Six valleys in a (001) silicon film under biaxial strain

A (001) silicon film with equal in-plane strain e along x and y has the valley splitting

    S = E(Δ₂) − E(Δ₄) = −Ξ_u (1 + 2C₁₂/C₁₁) e

Here Ξ_u is the uniaxial deformation potential, an assumed positive parameter on this page, and C₁₁ and C₁₂ are elastic constants. Tension means e > 0, so S is negative and the two valleys along the growth axis become the lowest. The problems below build this formula from the mechanics and the symmetry of the crystal, add the effect of confinement, and then apply it to a strained silicon-on-insulator film.

CONVENTIONS

• The axes x, y, z are the cubic axes of the crystal, and z is the film normal.
• Strain is measured from unstrained silicon. Extension is positive. The shear components ε_xy, ε_xz, ε_yz are tensor components, half the engineering shear angles.
• Tensile stress is positive.
• Electron energies are counted upward.
• Δ₂ names the two conduction-band valleys on the +z and −z axes. Δ₄ names the four valleys on the ±x and ±y axes.
• Strain is uniform and small: stress and band-edge shifts are kept to first order in it, elastic energy to second order.

PROBLEM 1. How much does the film contract vertically?

The film is stretched by ε_xx = ε_yy = e with ε_xy = 0. It is uniform in x and y, carries no body force, and its top face is free. Find the remaining strain components.

Solution

Force balance along z reads

    ∂σ_xz/∂x + ∂σ_yz/∂y + ∂σ_zz/∂z = 0

The first two terms vanish because nothing varies in the plane. So σ_zz does not depend on z. It is zero at the free top face, hence zero throughout the film. Force balance along x and y gives σ_xz = σ_yz = 0 by the same argument.

Hooke's law for a cubic crystal turns these conditions into strains:

    σ_zz = C₁₁ ε_zz + C₁₂ (ε_xx + ε_yy) = 0
    σ_xz = 2C₄₄ ε_xz = 0
    σ_yz = 2C₄₄ ε_yz = 0

With C₄₄ > 0 both shears vanish, and the first line gives

    ε_zz = −2 (C₁₂/C₁₁) e

For positive C₁₂ a film under tension becomes thinner. No elastic constant of the substrate appears: the substrate enters through e. The formula therefore holds for a film held on oxide as well as for one grown coherently on a crystal, provided that the premises above are met.

PROBLEM 2. Does the energy agree, and what stress does the film carry?

Recover ε_zz by minimising the elastic energy density u at fixed e. Then find the in-plane stress σ = σ_xx = σ_yy.

Solution

Without shear, the energy density of a cubic crystal is

    u = ½C₁₁ (ε_xx² + ε_yy² + ε_zz²) + C₁₂ (ε_xx ε_yy + ε_yy ε_zz + ε_zz ε_xx)

Setting ε_xx = ε_yy = e gives

    u = ½C₁₁ (2e² + ε_zz²) + C₁₂ (e² + 2e ε_zz)

The derivative with respect to ε_zz is C₁₁ ε_zz + 2C₁₂ e. It vanishes at ε_zz = −2(C₁₂/C₁₁)e, the value from Problem 1. The second derivative is C₁₁ > 0, so this point is a minimum.

Inserting it leaves

    u = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁) e² = M e²
    M = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁

A small increase de does work σ de along x and σ de along y, per unit volume. The vertical stress is zero and does no work. Therefore du = 2σ de, and since du = 2M e de,

    σ = M e

M is the biaxial modulus of the (001) film.

PROBLEM 3. What form can the shift of one valley take?

Take the valley on the +z axis. Its band is nondegenerate at the minimum, apart from spin. Find the most general shift of its minimum that is linear in the strain, and carry the result over to the other five valleys.

Solution

Step 1: the minimum may move. Measure the wave vector in the reciprocal lattice of the strained crystal, and let q be its distance from the old minimum. To the order needed,

    E(q) = E₀ + Σ D_ij ε_ij + g·q + ½ q·A·q

The vector g is linear in strain, and the matrix A is positive definite. The new minimum lies at q = −A⁻¹g, where the energy is

    E_min = E₀ + Σ D_ij ε_ij − ½ g·A⁻¹·g

The last term is quadratic in strain. The linear shift is thus Σ D_ij ε_ij, the shift at fixed q = 0.

Step 2: symmetry limits D. A quarter turn about z, combined with a fractional translation, maps the diamond lattice onto itself and keeps the +z valley in place. A uniform strain is unaffected by the translation. The shift must therefore be the same for a strain and for that strain turned about z.

• The quarter turn exchanges ε_xx and ε_yy, so both have the same coefficient.
• It reverses the sign of ε_xy, so the coefficient of ε_xy is zero.
• Two quarter turns reverse the signs of ε_xz and ε_yz, so their coefficients are zero.

What remains is

    δE(+z) = D_⊥ (ε_xx + ε_yy) + D_∥ ε_zz

Step 3: rename the constants. Define Ξ_d = D_⊥ and Ξ_u = D_∥ − D_⊥. Then

    δE(+z) = Ξ_d (ε_xx + ε_yy + ε_zz) + Ξ_u ε_zz

Step 4: go to the other valleys. Time reversal takes the wave vector k to −k at the same strain, so the −z valley has the same shift. A threefold rotation about [111] takes z to x and x to y. It carries the formula to the remaining axes with unchanged constants. For a valley along the unit vector n,

    δE(n) = Ξ_d Tr ε + Ξ_u n·ε·n

The first term is common to all six valleys. The second depends on the strain along the valley's own axis.

PROBLEM 4. How do the six valleys split?

Combine Problems 1 and 3.

Solution

The trace of the strain is the same for every valley:

    Tr ε = 2e + ε_zz = 2e (1 − C₁₂/C₁₁)

The strain along the valley axis is different for the two groups:

    Δ₂ (±z):        n·ε·n = ε_zz = −2 (C₁₂/C₁₁) e
    Δ₄ (±x, ±y):    n·ε·n = e

Subtracting the shifts removes the Ξ_d term:

    S = E(Δ₂) − E(Δ₄) = Ξ_u (ε_zz − e) = −Ξ_u (1 + 2C₁₂/C₁₁) e

Two contributions make up S. Stretching the plane raises the Δ₄ valleys relative to Δ₂ and gives −Ξ_u e. Vertical contraction lowers the Δ₂ valleys relative to Δ₄ and gives −2Ξ_u (C₁₂/C₁₁) e. For positive C₁₂ both have the same sign. The vertical contraction supplies the share

    2C₁₂/(C₁₁ + 2C₁₂)

of the splitting. Setting ε_zz to zero by mistake would lose that share.

The strain term leaves the +z and −z valleys degenerate, because n enters it quadratically.

PROBLEM 5. How far does each group move from the mean?

Find the mean shift of the six valleys and the position of each group relative to it.

Solution

Two valleys belong to Δ₂ and four to Δ₄. The mean shift is

    δE_mean = [2 δE(Δ₂) + 4 δE(Δ₄)]/6 = (Ξ_d + Ξ_u/3) Tr ε

The second form follows because the strains along the three axes add up to Tr ε. Relative to this mean,

    δE(Δ₂) − δE_mean = 2S/3
    δE(Δ₄) − δE_mean = −S/3

Under tension S is negative. The two Δ₂ valleys then move down by 2|S|/3, and the four Δ₄ valleys move up by |S|/3. The weighted sum, 2 · (2S/3) + 4 · (−S/3), is zero.

PROBLEM 6. What changes when the film is cut into a ribbon?

Let the in-plane stresses σ_xx and σ_yy differ, with σ_zz = 0 and no shear. Express the valley offsets through the stresses. Then treat a ribbon along x that keeps ε_xx = e but has relaxed fully across its width, so that σ_yy = 0.

Solution

Subtract two lines of Hooke's law, for instance those for z and y:

    σ_zz − σ_yy = (C₁₁ − C₁₂)(ε_zz − ε_yy)

The valley offset is Ξ_u times the difference of the axial strains. Hence

    E(±z) − E(±y) = −Ξ_u σ_yy/(C₁₁ − C₁₂)
    E(±z) − E(±x) = −Ξ_u σ_xx/(C₁₁ − C₁₂)

Mechanical stability requires C₁₁ > C₁₂. The ±z valleys therefore lie below both other pairs when both in-plane stresses are tensile. For the uncut film σ_xx = σ_yy = M e, and either line gives back S from Problem 4.

In the ribbon σ_yy = 0, so the strain term makes the ±y and ±z valleys degenerate. The conditions σ_yy = σ_zz = 0 give

    ε_yy = ε_zz = −C₁₂ e/(C₁₁ + C₁₂)

The ±x pair is then offset from the other four valleys by

    E(±x) − E(±y, ±z) = Ξ_u e (C₁₁ + 2C₁₂)/(C₁₁ + C₁₂)

Under tension the film has two lowest valleys, while the relaxed ribbon has four as far as strain is concerned. For strain alone to make Δ₂ the lowest, the in-plane stress must be tensile along both x and y.

PROBLEM 7. Does confinement help or oppose the strain?

Treat the film as a well of thickness d with infinitely high walls. Each valley is an ellipsoid with longitudinal mass m_l along its own axis and transverse mass m_t across it. Both masses are assumed parameters with m_l > m_t, and strain is taken to leave them unchanged. Find the offset between the lowest Δ₄ and Δ₂ subbands at their in-plane minima.

Solution

The envelope function obeys −(ħ²/2m_z) F″ = E F and vanishes at both faces. Its ground state is F = √(2/d) sin(πz/d), with energy

    E₁ = π²ħ²/(2 m_z d²)

For Δ₂ the film normal is the long axis of the ellipsoid, so m_z = m_l. For Δ₄ it is a short axis, so m_z = m_t. Confinement alone places Δ₄ above Δ₂ by

    K(d) = (π²ħ²/2d²)(1/m_t − 1/m_l)

This is positive because m_l > m_t. Adding the strain term gives

    E(Δ₄) − E(Δ₂) = −S + K(d) = Ξ_u (1 + 2C₁₂/C₁₁) e + K(d)

Under tension both terms are positive and reinforce each other. Under compression the strain term changes sign and opposes confinement. The two have equal size at the thickness

    d* = πħ √[(1/m_t − 1/m_l)/(2|S|)]

A compressed film thinner than d* keeps Δ₂ lowest. A thicker one has Δ₄ lowest.

PROBLEM 8. Apply the result to a strained silicon-on-insulator film

A (001) silicon-on-insulator film is under 0.8 % biaxial tension. It is 10 nm thick and held at 4 K.

Inputs:

• C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa, compiled values (Oses 2018, temperature not stated), used here without a temperature correction.
• Ξ_u = 9 eV, assumed.
• m_l = 0.9 m_e and m_t = 0.2 m_e, assumed, where m_e is the free-electron mass.

The energies below are those of the model with these assumed parameters.

(a) Find the vertical strain and the in-plane stress.
(b) Find the strain splitting and the shift of each group from the mean.
(c) Add confinement and compare the total with the thermal energy.
(d) Find the offset in a ribbon cut from the film and relaxed across its width.

Solution

(a) The elastic ratio is 2C₁₂/C₁₁ = 0.772. Problem 1 gives

    ε_zz = −0.618 %

The biaxial modulus is M = 180 GPa, so the film carries the in-plane stress

    σ = M e = 1.44 GPa

(b) The strain splitting is

    S = −Ξ_u (1 + 2C₁₂/C₁₁) e = −128 meV

The Δ₂ valleys lie below the Δ₄ valleys by the magnitude of S. Relative to the mean of all six,

    Δ₂ moves by 2S/3 = −85.1 meV
    Δ₄ moves by −S/3 = 42.5 meV

Vertical contraction supplies 43.6 % of the splitting. Since S is proportional to Ξ_u, a change of 1 eV in the assumed Ξ_u changes the magnitude of S by 14.2 meV.

(c) Confinement adds K(d) = 14.6 meV, which is smaller than the strain term. The total offset is

    E(Δ₄) − E(Δ₂) = 142 meV

At 4 K the thermal energy k_BT is 0.345 meV. In equilibrium, a single electron occupies a given state at the Δ₄ edge with a probability smaller than that of a state at the Δ₂ edge by the factor exp(−x), where

    x = [E(Δ₄) − E(Δ₂)]/(k_BT) = 413

The thickness at which confinement would match the strain term is d* = 3.39 nm. The film is thicker than that. With the strain reversed to compression of the same size, Δ₄ would therefore be lowest in this film.

The total offset E(Δ₄) − E(Δ₂) is plotted against the film thickness d for 0.8 % tension, for no strain and for compression of the same size, with Ξ_u = 9 eV, m_l = 0.9 m_e, m_t = 0.2 m_e and the elastic constants held fixed. Under compression it changes sign at d* = 3.39 nm, with Δ₂ lowest in thinner films and Δ₄ lowest in thicker ones. Under tension it stays positive over the whole range and falls towards the strain term alone as the film gets thicker.

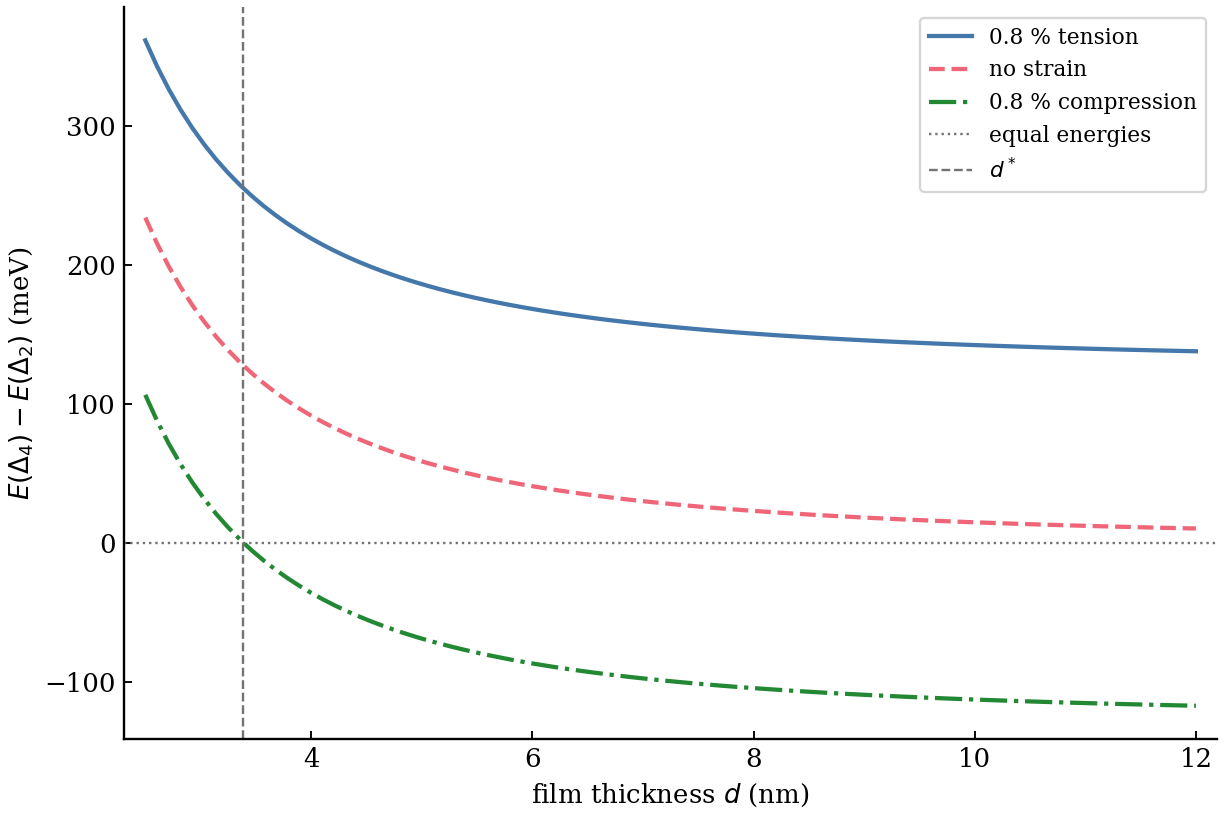

(d) In the relaxed ribbon the ±x valleys lie above the other four by

    Ξ_u e (C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 92.1 meV

from strain alone. The strain offset between ±y and ±z has dropped from 128 meV in the film to zero. By Problem 6, a device that relies on strain alone to place Δ₂ below all four other valleys needs tensile stress along both in-plane axes after patterning.